# Weinberg's quasiparticle method for a model halo dimer of Li-6

## Problem

Two $^6$Li atoms, each of mass $m$ = 6.015 amu, are in different spin states and are treated as distinguishable. Their relative motion is nonrelativistic and is restricted to one channel and to the s wave. The interaction is modelled by the Hulthén potential

$$V(r)=-\frac{V_0}{e^{r/b}-1},\qquad V_0>0,$$

with an assumed range $b$ = 3 nm. The depth $V_0$ is fixed by an assumed binding energy $B$ of the ground state, the dimer: $B/h$ = 1 MHz. All numerical results are those of this model.

**(a)** Split a potential as $V=V_1+V|\Gamma\rangle\langle\bar\Gamma|V$. Express its T operator through the T operator $T_1$ of $V_1$. Find what the splitting does to the eigenvalues of $G_0V$, with $G_0$ the free resolvent, when $\Gamma$ is one of the eigenvectors.

**(b)** Find these eigenvalues for the model, the depth $V_0$, and the energies $E\le0$ at which the Born series diverges. Show that the dimer is a halo state, defined here as a state with more than half of its probability beyond the classical turning point.

**(c)** Take the dimer wave function for $\Gamma$ and set $T_1=0$. This is the unitary pole approximation (UPA). Find its pole and residue, the scattering length, the effective range, and the s-wave cross section at the centre-of-mass energy $E_c$ given by $E_c/k_B$ = 0.1 mK.

**(d)** Show that the Born series for $T_1$ converges at all $E\le0$. Correct the scattering length with its first term.

**(e)** Compare with the solution of the Schrödinger equation for the full potential.

## Solution

### Units and conventions

The reduced mass is $\mu=m/2$. Lengths are measured in units of $b$, with $x=r/b$, and energies in units of

$$E_b=\frac{\hbar^2}{2\mu b^2}.$$

The data give $E_b/h$ = 186.7 MHz. In these units the kinetic energy is $-d^2/dx^2$ and

$$V(x)=-\frac{g}{e^x-1},\qquad g=\frac{V_0}{E_b}.$$

States are reduced radial functions that vanish at $x=0$, and the scalar product is $\int_0^\infty dx$. At and below threshold write $E=-s^2$ with $s\ge0$. The scattering energy $E=q^2+i0$ corresponds to $s=-iq$, where $q/b$ is the wave number.

The dimer lies at $s_0=\sqrt{B/E_b}$ = 0.07318. Its decay length is $1/\kappa=b/s_0$ = 40.99 nm. The collision energy corresponds to $q_c=\sqrt{E_c/E_b}$ = 0.1056.

The free resolvent $G_0=(E+d^2/dx^2)^{-1}$ has the kernel

$$G_0(x,x')=-\frac{\sinh(sx_<)\,e^{-sx_>}}{s},$$

where $x_<$ and $x_>$ are the smaller and the larger of $x$ and $x'$. At $s=0$ the kernel is $-x_<$. The T operator obeys $T=V+VG_0T$, and the full resolvent is $G=G_0+G_0TG_0$. The same relations define $T_1$ and $G_1$ for $V_1$.

Let $|q\rangle$ stand for the function $\sin(qx)/q$. The on-shell element of $T$ gives the phase shift $\delta$:

$$t(q)=\langle q|T|q\rangle=-\frac{1}{q\cot\delta-iq}.\tag{1}$$

The scattering length $a$, the effective range $r_e$ and the s-wave cross section $\sigma$ follow from

$$q\cot\delta=-\frac ba+\frac{r_e}{2b}\,q^2+\dots,\qquad \sigma=\frac{4\pi b^2}{q^2+(q\cot\delta)^2}.\tag{2}$$

In particular $t(0)=a/b$, and at $q=0$ the state $|q\rangle$ becomes the function $x$, written $|x\rangle$.

### (a) The quasiparticle formula

**Splitting off a separable term.** Let $|\Gamma\rangle$ and $\langle\bar\Gamma|$ be arbitrary, and let $E$ be an energy at which $G$ and $G_1$ exist. With

$$V=V_1+V|\Gamma\rangle\langle\bar\Gamma|V\tag{3}$$

the resolvent identity reads

$$G=G_1+G_1V|\Gamma\rangle\langle\bar\Gamma|VG.$$

Multiply from the left by $\langle\bar\Gamma|V$ and solve for $\langle\bar\Gamma|VG$:

$$\langle\bar\Gamma|VG=\frac{\langle\bar\Gamma|VG_1}{1-J},\qquad J=\langle\bar\Gamma|VG_1V|\Gamma\rangle.$$

Substitution gives

$$G=G_1+\frac{G_1V|\Gamma\rangle\langle\bar\Gamma|VG_1}{1-J}.$$

In the second term write the left factor $G_1$ as $G_0(1+T_1G_0)$ and the right one as $(1+G_0T_1)G_0$. In the first term use $G_1=G_0+G_0T_1G_0$. Comparison with $G=G_0+G_0TG_0$ yields

$$\boxed{T=T_1+\frac{(1+T_1G_0)V|\Gamma\rangle\,\langle\bar\Gamma|V(1+G_0T_1)}{1-\langle\bar\Gamma|VG_1V|\Gamma\rangle}}\tag{4}$$

The separable term, the quasiparticle, is thereby summed to all orders. What remains to be found is $T_1$.

**Weinberg eigenvalues.** At a fixed energy they are defined by

$$G_0V\psi_n=\eta_n\psi_n.\tag{5}$$

For the rest of part (a) let $E\le0$, $V<0$ and $\int_0^\infty x|V|\,dx<\infty$. Put $W=\sqrt{-V}$ and

$$K=-WG_0W.$$

The operator $K$ is real, symmetric and positive. Since $|G_0(x,x)|\le x$, its trace is finite, so it is compact. Its eigenvectors are $W\psi_n$, with eigenvalues $\eta_1\ge\eta_2\ge\dots>0$. They can be chosen real and orthogonal, which means

$$\langle\psi_l|V|\psi_n\rangle=0\qquad(l\ne n).$$

The Born series is

$$T=V+VG_0V+\dots=-W(1+K+K^2+\dots)W.$$

By convergence we mean convergence in norm of the series in brackets. It converges for $\eta_1<1$ and diverges for $\eta_1\ge1$.

For real $\Gamma$ choose

$$\langle\bar\Gamma|=\frac{\langle\Gamma|}{\langle\Gamma|V|\Gamma\rangle},\qquad\text{so that}\quad\langle\bar\Gamma|V|\Gamma\rangle=1.\tag{6}$$

The separable term in (3) is then $-WPW$, where $P$ is the orthogonal projector on $W\Gamma$. Hence $V_1=-W(1-P)W$, and the Born series for $T_1$ is a geometric series in

$$K_1=(1-P)K(1-P).\tag{7}$$

The nonzero eigenvalues of $K_1$ are those of $G_0V_1$.

**Removing one eigenvalue.** Take $\Gamma=\psi_l$. The normalisation (6) and the orthogonality give

$$V_1\psi_l=0,\qquad V_1\psi_n=V\psi_n\quad(n\ne l).$$

Therefore

$$G_0V_1\psi_l=0,\qquad G_0V_1\psi_n=\eta_n\psi_n\quad(n\ne l).\tag{8}$$

In this case $P$ commutes with $K$, so $K_1=K-\eta_lP$ and no new eigenvalue appears. The eigenvalue $\eta_l$ is replaced by zero and the others are unchanged. This holds at the energy at which $\Gamma$ solves (5).

At that energy (4) simplifies. From $T_1=(1+T_1G_0)V_1$ follows $T_1\Gamma=0$. With $G_0V\Gamma=\eta_l\Gamma$ this gives $(1+T_1G_0)V\Gamma=V\Gamma$ and $G_1V\Gamma=\eta_l\Gamma$. Thus $J=\eta_l$, and for $\eta_l\ne1$

$$T=T_1+\frac{V|\Gamma\rangle\langle\bar\Gamma|V}{1-\eta_l}.\tag{9}$$

### (b) Eigenvalues of the model

Put $\lambda=g/\eta$. Equation (5) is equivalent to

$$\psi''-s^2\psi+\frac{\lambda}{e^x-1}\,\psi=0,\tag{10}$$

with $\psi(0)=0$ and $\psi\propto e^{-sx}$ at large $x$. The second condition is met by the ansatz

$$\psi=e^{-sx}\sum_{j=0}^\infty c_je^{-jx},\qquad c_0=1.$$

Use $1/(e^x-1)=\sum_{n\ge1}e^{-nx}$ and define the partial sums $S_j=c_0+\dots+c_j$. The coefficient of $e^{-(s+j)x}$ in (10) vanishes if

$$j(j+2s)\,c_j=-\lambda S_{j-1}.$$

Since $c_j=S_j-S_{j-1}$, this is

$$S_j=S_{j-1}\left[1-\frac{\lambda}{j(j+2s)}\right].$$

The value of $\psi$ at the origin is the limit of $S_j$:

$$\psi(0)=\prod_{n=1}^\infty\left[1-\frac{\lambda}{n(n+2s)}\right].\tag{11}$$

The product converges absolutely, so it vanishes when one of its factors does, at $\lambda=n(n+2s)$. The Weinberg eigenvalues are

$$\eta_n(s)=\frac{g}{n(n+2s)},\qquad n=1,2,\dots\tag{12}$$

**Depth.** For $\eta=1$, equation (10) is the Schrödinger equation. A bound state therefore lies where an eigenvalue equals 1 at some $s>0$. The ground state has $\eta_1(s_0)=1$, so

$$g=1+2s_0.$$

This gives $g$ = 1.146 and $V_0/h=gE_b/h$ = 214.0 MHz.

Each $\eta_n$ decreases with $s$, and $\eta_2(0)=g/4<1$. The model therefore has one s-wave bound state. Further, $\eta_1\ge1$ for $0\le s\le s_0$. The Born series diverges in the whole interval $-B\le E\le0$, threshold included, and converges below it.

**Wave function.** For $n=1$ and $s=s_0$ the recursion gives $c_1=-1$ and $c_j=0$ for $j\ge2$. The dimer wave function, not normalised, is

$$\Gamma(x)=e^{-s_0x}-e^{-\beta x},\qquad\beta=1+s_0,\tag{13}$$

with $\beta$ = 1.073. The relations $\beta+s_0=g$ and $\beta-s_0=1$ reduce its norm to

$$\langle\Gamma|\Gamma\rangle=\frac1{2s_0}-\frac2g+\frac1{2\beta}=\frac1{2s_0\beta g}.\tag{14}$$

The turning point obeys $V(x_t)=-s_0^2$, so $x_t=\ln(1+g/s_0^2)$ and $r_t=bx_t$ = 16.1 nm. The probability beyond it is

$$p=2s_0\beta g\left[\frac{e^{-2s_0x_t}}{2s_0}-\frac{2e^{-gx_t}}{g}+\frac{e^{-2\beta x_t}}{2\beta}\right].$$

Its value is $p$ = 0.560, more than one half. The model dimer is a halo state.

### (c) Unitary pole approximation

**The separable term.** Keep the function (13) as $\Gamma$ at all energies. Since $\Gamma=e^{-\beta x}(e^x-1)$, the denominator of the potential cancels:

$$V\Gamma=-g\chi,\qquad\chi(x)=e^{-\beta x}.$$

With $2\beta=g+1$,

$$\langle\Gamma|V|\Gamma\rangle=-g\left(\frac1g-\frac1{2\beta}\right)=-\frac1{2\beta}.$$

Equation (6) gives $\langle\bar\Gamma|=-2\beta\langle\Gamma|$, and

$$V|\Gamma\rangle\langle\bar\Gamma|V=-\Lambda|\chi\rangle\langle\chi|,\qquad\Lambda=2\beta g^2.\tag{15}$$

The strength is $\Lambda$ = 2.821. The form factor $\chi$ decays over the length $b/\beta$ = 2.80 nm. The remainder is $V_1=V+\Lambda|\chi\rangle\langle\chi|$.

At $E=-B$ the function $\Gamma$ is the eigenvector $\psi_1$, so (8) applies there. Equations (8) and (12) give the first three eigenvalues:

| $n$ | $G_0V$ at $E=0$ | $G_0V$ at $E=-B$ | $G_0V_1$ at $E=-B$ |
|---|---|---|---|
| 1 | 1.146 | 1 | 0 |
| 2 | 0.287 | 0.267 | 0.267 |
| 3 | 0.127 | 0.121 | 0.121 |

**The T operator.** Setting $T_1=0$ in (4) also replaces $G_1$ by $G_0$. The function $\varphi_s=G_0\chi$ solves $\varphi_s''-s^2\varphi_s=\chi$, vanishes at the origin and contains no term $e^{sx}$:

$$\varphi_s(x)=\frac{e^{-\beta x}-e^{-sx}}{\beta^2-s^2},\qquad\langle\chi|\varphi_s\rangle=-\frac1{2\beta(\beta+s)^2}.\tag{16}$$

At $s=\beta$ the first expression is understood as its limit. The quantity $J$ becomes

$$J_0(s)=-\Lambda\langle\chi|\varphi_s\rangle=\frac{g^2}{(\beta+s)^2},$$

and (4) reduces to

$$T_{\rm UPA}=-\frac{\Lambda\,|\chi\rangle\langle\chi|}{1-g^2/(\beta+s)^2}.\tag{17}$$

**Pole and residue.** The denominator vanishes at $s=g-\beta=s_0$, which is the dimer energy. Near this point it equals $2(s-s_0)/g$ to first order, while $E+s_0^2=-2s_0(s-s_0)$ to the same order. The pole term of (17) is therefore

$$\frac{2s_0\beta g^3\,|\chi\rangle\langle\chi|}{E+s_0^2}=\frac{V|\Gamma\rangle\langle\Gamma|V}{\langle\Gamma|\Gamma\rangle\,(E+s_0^2)},$$

where (14) was used. The right side is the bound-state term in the spectral expansion of $T=V+VGV$. The UPA thus has the pole and the residue of the full T operator.

**On shell.** Put $s=-iq$ and use $\langle\chi|q\rangle=1/(\beta^2+q^2)$. Since $\beta^2+q^2=(\beta+iq)(\beta-iq)$,

$$-\frac1{t_{\rm UPA}}=\frac{(\beta^2+q^2)^2-g^2(\beta+iq)^2}{2\beta g^2}.$$

The imaginary part is $-q$. By (1) the phase shift is real, so the approximation is unitary. The real part is

$$q\cot\delta_{\rm UPA}=\frac{(\beta^2+q^2)^2}{2\beta g^2}-\frac{\beta^2-q^2}{2\beta}.\tag{18}$$

Compare the terms of order $q^0$ and $q^2$ with (2):

$$a_{\rm UPA}=\frac{2g^2\,b}{\beta(g^2-\beta^2)},\qquad r_{e,\rm UPA}=\left(\frac1\beta+\frac{2\beta}{g^2}\right)b.\tag{19}$$

The values are $a_{\rm UPA}$ = 45.232 nm and $r_{e,\rm UPA}$ = 7.70 nm.

At the collision energy, (18) gives $q_c\cot\delta_{\rm UPA}$ = −0.05197. By (2) the cross section is $\sigma_{\rm UPA}$ = 8160 nm².

### (d) The remainder

**Convergence.** For $s\ne s_0$ the function $G_0V\Gamma=-g\varphi_s$ is not proportional to $\Gamma$. The premise of (8) is then not met, and we bound the eigenvalues of $K_1$ by a trace.

The operator $K_1$ in (7) is positive semidefinite, so none of its eigenvalues exceeds its trace. Because $P^2=P$,

$$\operatorname{Tr}K_1=\operatorname{Tr}K-\operatorname{Tr}(PK),\qquad\operatorname{Tr}(PK)=\langle\bar\Gamma|VG_0V|\Gamma\rangle=J_0(s).$$

At threshold

$$\operatorname{Tr}K=g\int_0^\infty\frac{x\,dx}{e^x-1}=\frac{\pi^2g}{6},$$

which equals the sum of the eigenvalues (12) at $s=0$. The trace of $K_1$ at threshold is therefore

$$\tau=\frac{\pi^2g}{6}-\frac{g^2}{\beta^2}.\tag{20}$$

Its value is $\tau$ = 0.745, which is below 1.

The operator $-G_0=(s^2-d^2/dx^2)^{-1}$ decreases as $s$ grows, while $W$ and $P$ do not depend on $s$. So $\|K_1\|\le\tau<1$ for all $s\ge0$. The Born series for $T_1$ converges at all $E\le0$, and $V_1$ has no bound state. The dimer pole of (4) comes from the zero of the denominator.

**Scattering length.** At $s=0$ write $\varphi=\varphi_0=(e^{-\beta x}-1)/\beta^2$. The overlaps with the form factor are

$$\langle\chi|x\rangle=\frac1{\beta^2},\qquad\langle\chi|\varphi\rangle=-\frac1{2\beta^3}.$$

Take the element of (4) between two states $|x\rangle$. Use (15), the symmetry of $T_1$, and $\langle\chi|G_1|\chi\rangle=\langle\chi|\varphi\rangle+\langle\varphi|T_1|\varphi\rangle$:

$$\frac ab=\langle x|T_1|x\rangle-\frac{\Lambda\left[\beta^{-2}+\langle x|T_1|\varphi\rangle\right]^2}{1-g^2/\beta^2+\Lambda\langle\varphi|T_1|\varphi\rangle}.\tag{21}$$

No approximation has been made in (21). The functions $Wx$ and $W\varphi$ are square integrable, so the Born series of each of the three elements of $T_1$ converges. With $T_1=0$, equation (21) returns $a_{\rm UPA}$.

The next step is $T_1\to V_1=V+\Lambda|\chi\rangle\langle\chi|$. Define

$$H(z)=\sum_{n=1}^\infty\left(\frac1n-\frac1{n+z}\right),\qquad H'(z)=\sum_{n=1}^\infty\frac1{(n+z)^2}.$$

Expand $1/(e^x-1)$ in powers of $e^{-x}$ and integrate term by term. With $\zeta$ the Riemann zeta function,

$$\int_0^\infty\frac{x^2\,dx}{e^x-1}=2\zeta(3),$$

$$\int_0^\infty\frac{x\,(1-e^{-\beta x})}{e^x-1}\,dx=\frac{\pi^2}6-H'(\beta),$$

$$\int_0^\infty\frac{(1-e^{-\beta x})^2}{e^x-1}\,dx=2H(\beta)-H(2\beta).$$

Adding the separable parts gives

$$\langle x|V_1|x\rangle=-2g\,\zeta(3)+\frac{2g^2}{\beta^3},$$

$$\langle x|V_1|\varphi\rangle=\frac g{\beta^2}\left[\frac{\pi^2}6-H'(\beta)\right]-\frac{g^2}{\beta^4},$$

$$\langle\varphi|V_1|\varphi\rangle=-\frac g{\beta^4}\left[2H(\beta)-H(2\beta)\right]+\frac{g^2}{2\beta^5}.$$

These three pure numbers are, in order, −0.62955, 0.032804 and −0.0017151. Inserted in (21) and multiplied by $b$, they give the corrected scattering length $a_1$ = 45.210 nm.

### (e) Comparison with the full potential

For $\lambda=g$ the series of part (b) solves the Schrödinger equation and behaves as $e^{-sx}$ at large $x$. Its value (11) at the origin is the Jost function

$$f(s)=\prod_{n=1}^\infty\left[1-\eta_n(s)\right].$$

With $w=\sqrt{s^2+g}$, the numerator of the $n$th factor is $n(n+2s)-g=(n+s+w)(n+s-w)$. Euler's product for the gamma function then gives

$$f(s)=\frac{(2s)!}{(s+w)!\,(s-w)!},\tag{22}$$

where $z!$ denotes the gamma function at $1+z$.

At $s=-iq$ the series behaves as $e^{iqx}$, and its complex conjugate is a second solution. The combination that vanishes at the origin behaves as $f^*e^{iqx}-fe^{-iqx}$, which is proportional to $\sin(qx-\arg f)$. Hence $\delta=-\arg f$ modulo $\pi$, and

$$q\cot\delta=-q\,\frac{\operatorname{Re}f(-iq)}{\operatorname{Im}f(-iq)}.\tag{23}$$

At the collision energy $q_c\cot\delta$ = −0.05231, and $\sigma$ = 8139 nm². The UPA cross section differs from this by 0.25 %.

For small $q$ we have $f(-iq)=f(0)-iqf'(0)+\dots$, so (2) and (23) give $a/b=-f'(0)/f(0)$. The logarithmic derivative of the product is a sum over $n$:

$$\frac ab=-\sum_{n=1}^\infty\frac{2g}{n(n^2-g)}=H(\sqrt g)+H(-\sqrt g).\tag{24}$$

The term $n=1$ has a pole at $g=1$. The expansion of $a$ in powers of $g$, which is its Born series, thus has radius of convergence 1, in agreement with part (b).

| Method | Scattering length (nm) | Magnitude of relative deviation from (24) |
|---|---|---|
| Decay length $1/\kappa$ | 40.993 | 9.3 % |
| UPA, equation (19) | 45.232 | 0.055 % |
| Equation (21) with $T_1\to V_1$ | 45.210 | 0.0064 % |
| Full potential, equation (24) | 45.207 | 0 |

**Order of the UPA error.** Insert $g=1+2s_0$ in (24) and expand in $s_0$. The term $n=1$ equals $1/s_0+2$. The other terms add up to

$$-2\sum_{n=2}^\infty\frac1{n(n^2-1)}-4s_0\sum_{n=2}^\infty\frac n{(n^2-1)^2}+O(s_0^2).$$

Both sums telescope, the first to $1/4$ and the second to $5/16$. Hence

$$\frac ab=\frac1{s_0}+\frac32-\frac54s_0+O(s_0^2).$$

Equation (19) gives

$$\frac{a_{\rm UPA}}b=\frac{2(1+2s_0)^2}{s_0(1+s_0)(2+3s_0)}=\frac1{s_0}+\frac32-\frac54s_0+O(s_0^2).$$

The first three terms agree. For this model the relative error of $a_{\rm UPA}$ is therefore $O(s_0^3)$ as $s_0=\kappa b\to0$, while that of the decay length $1/\kappa$ is of first order in $s_0$. At the assumed parameters, the first Born term of $T_1$ reduces the error of $a_{\rm UPA}$ by a further factor of 8.5.

The orders found by expanding in $s_0$ appear as slopes when the magnitudes of the relative deviations from (24) are plotted against $B/h$ on logarithmic axes, with $b$ = 3 nm and the mass held fixed and the depth following from $g=1+2s_0$. Since $s_0\propto\sqrt B$, the error of the decay length falls as $B^{1/2}$ towards weak binding, and that of the UPA as $B^{3/2}$. The first Born term of $T_1$ lowers the UPA error over the whole range shown.

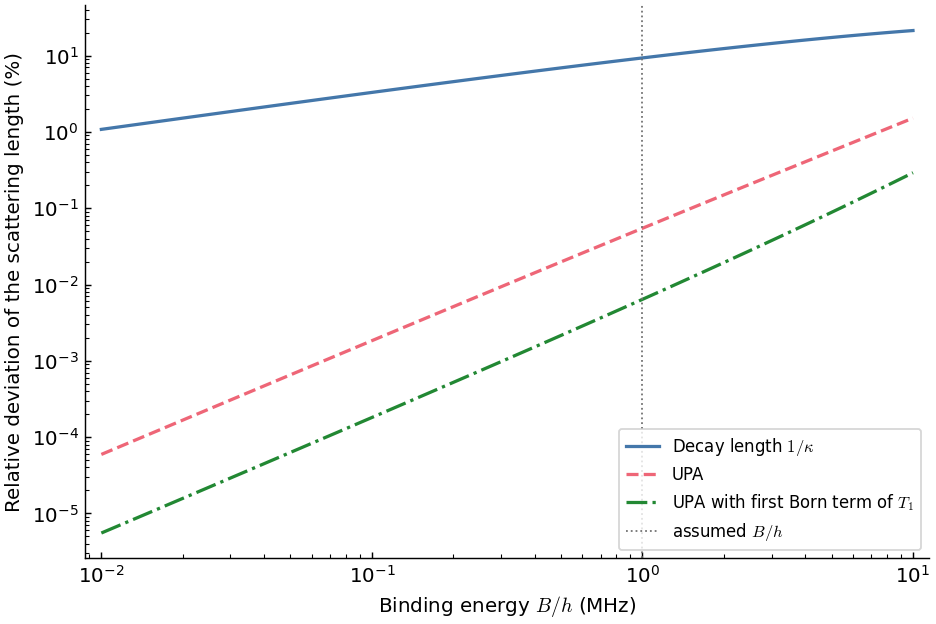

